**Driven Jaynes–Cummings resonance: response of the quasi-energies and of the field**

**Premises.** A transmon, restricted to its two lowest states, couples with strength g to one resonator mode. Transmon, resonator and drive share one frequency. In the frame rotating at that frequency, with the rotating-wave approximation,

H/ħ = g(a†σ₋ + aσ₊) + ε(a + a†), g > 0, ε > 0.

κ is the loss rate of the photon number, so the field amplitude decays at κ/2. The transmon has no decay or dephasing of its own. Quasi-energies are the eigenvalues of H, divided by ħ here; κ does not enter them.

**Statement.**

(1) For ε < g/2 the quasi-energies are w₀ = 0 and ±wₙ, with wₙ = √n g [1 − (2ε/g)²]^(3/4), n = 1, 2, … All of them tend to 0 as ε → g/2.

(2) Factorise the mean-value equations and take a pure transmon state. The steady field is then zero for ε ≤ g/2 (photon blockade). For ε > g/2 there are two steady fields with the same photon number

N = 4(ε² − g²/4)/κ²

and with phases −π/2 ∓ φ, where sin φ = g/(2ε).

**Question.** Initially g = 100 κ₀, where κ₀ is the starting value of κ. Drive A has ε = 30 κ₀, below threshold; drive B has ε = 60 κ₀, above it. How do w₁ under drive A, and N and φ under drive B, respond when one parameter is changed and the others are held?

**Prediction by reasoning**

1. Drive A, ε raised by 1/5: the bracket in (1) shrinks, so w₁ falls.
2. Drive A, g raised by 1/5: the prefactor grows by 1/5 and the bracket grows too, so w₁ rises by more than 1/5.
3. Drive B, κ halved: N varies as 1/κ², so it becomes four times as large. φ does not contain κ and stays.
4. Drive B, ε² doubled: the first term of N doubles while the subtracted term stays, so N more than doubles. φ falls.
5. Drive B, g raised by a tenth: the subtracted term grows, so N falls and φ rises.
6. Drive B, g raised by 1/4: the threshold g/2 moves above ε, so the field drops to zero.

**Calculation**

Under drive A, w₁ starts at 71.6 κ₀.

1. w₁ = 57.8 κ₀, a fall of 19.2 %.
2. w₁ = 96.7 κ₀, a rise of 35.2 %.

Under drive B, N starts at 4400 and φ at 56.4°.

3. N = 17600; φ is unchanged.
4. N = 18800, which is 4.27 times the start; φ = 36.1°.
5. N = 2300, a fall of 47.7 %; φ = 66.4°.
6. The threshold is 62.5 κ₀, above ε = 60 κ₀; N = 0.

Halving κ and doubling ε² raise N to nearly the same value at the starting g, but only the doubling of ε² moves the point where the field vanishes. The plot shows N against g for drive B with ε = 60 κ₀ and κ = κ₀, and after each of these two changes made separately. The field vanishes at g = 120 κ₀ for both values of κ, and at g = 170 κ₀ for the stronger drive.

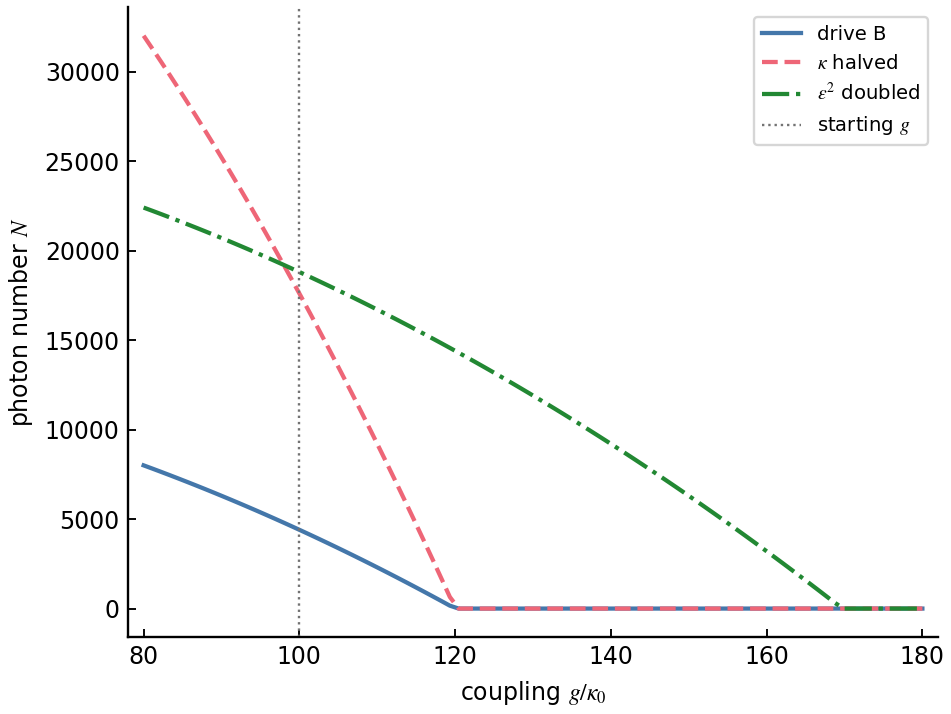

**Proof of (1).** Let x = (a + a†)/√2 and p = (a − a†)/(i√2), so [x, p] = i. Put β = 2ε/g, s = √(1 − β²) and u = √2 w/g. The eigenvalue equation becomes

(xσₓ − pσ_y + βx − u)ψ = 0.

Set ψ = exp(−θσₓ/2)χ with tanh θ = β, which requires β < 1, and multiply from the left by exp(−θσₓ/2). Since σ_y anticommutes with σₓ, its term is unchanged. The terms in βx without a Pauli matrix cancel, leaving

Kχ = (u/s)χ, K = Xσₓ − pσ_y, X = sx + uβ/s.

Because [X, p] = is,

K² = X² + p² + sσ_z.

X² + p² is an oscillator with eigenvalues s(2j + 1), j = 0, 1, …, whatever the shift uβ/s. Hence K²/s has the eigenvalues 2n, n = 0, 1, … K anticommutes with σ_z, so its nonzero eigenvalues come in pairs of opposite sign. Therefore u²/s³ = 2n and w = ±√n g s^(3/2), which is (1).

**Proof of (2).** Write α = ⟨a⟩, v = ⟨σ₋⟩, z = ⟨σ_z⟩ and factorise products of field and transmon operators:

dα/dt = −(κ/2)α − i(gv + ε)
dv/dt = igαz
dz/dt = 2ig(α*v − αv*)

These conserve |v|² + z²/4, which equals 1/4 for a pure state. A steady state needs αz = 0 and α*v real.

If α = 0, then v = −ε/g. Since |v| ≤ 1/2, this requires ε ≤ g/2.

If α ≠ 0, then z = 0 and v = ±α/(2|α|). The transmon is then in one of the two eigenstates of g(α*σ₋ + ασ₊), with eigenvalues ±g|α|: it is dressed-state polarised. The field equation gives

α[κ/2 ± ig/(2|α|)] = −iε.

Its squared modulus is κ²|α|²/4 + g²/4 = ε², which yields N = |α|² and requires ε > g/2. The bracket has modulus ε/|α| and phase ±φ with sin φ = g/(2ε), so α = −i|α| exp(∓iφ). This is (2).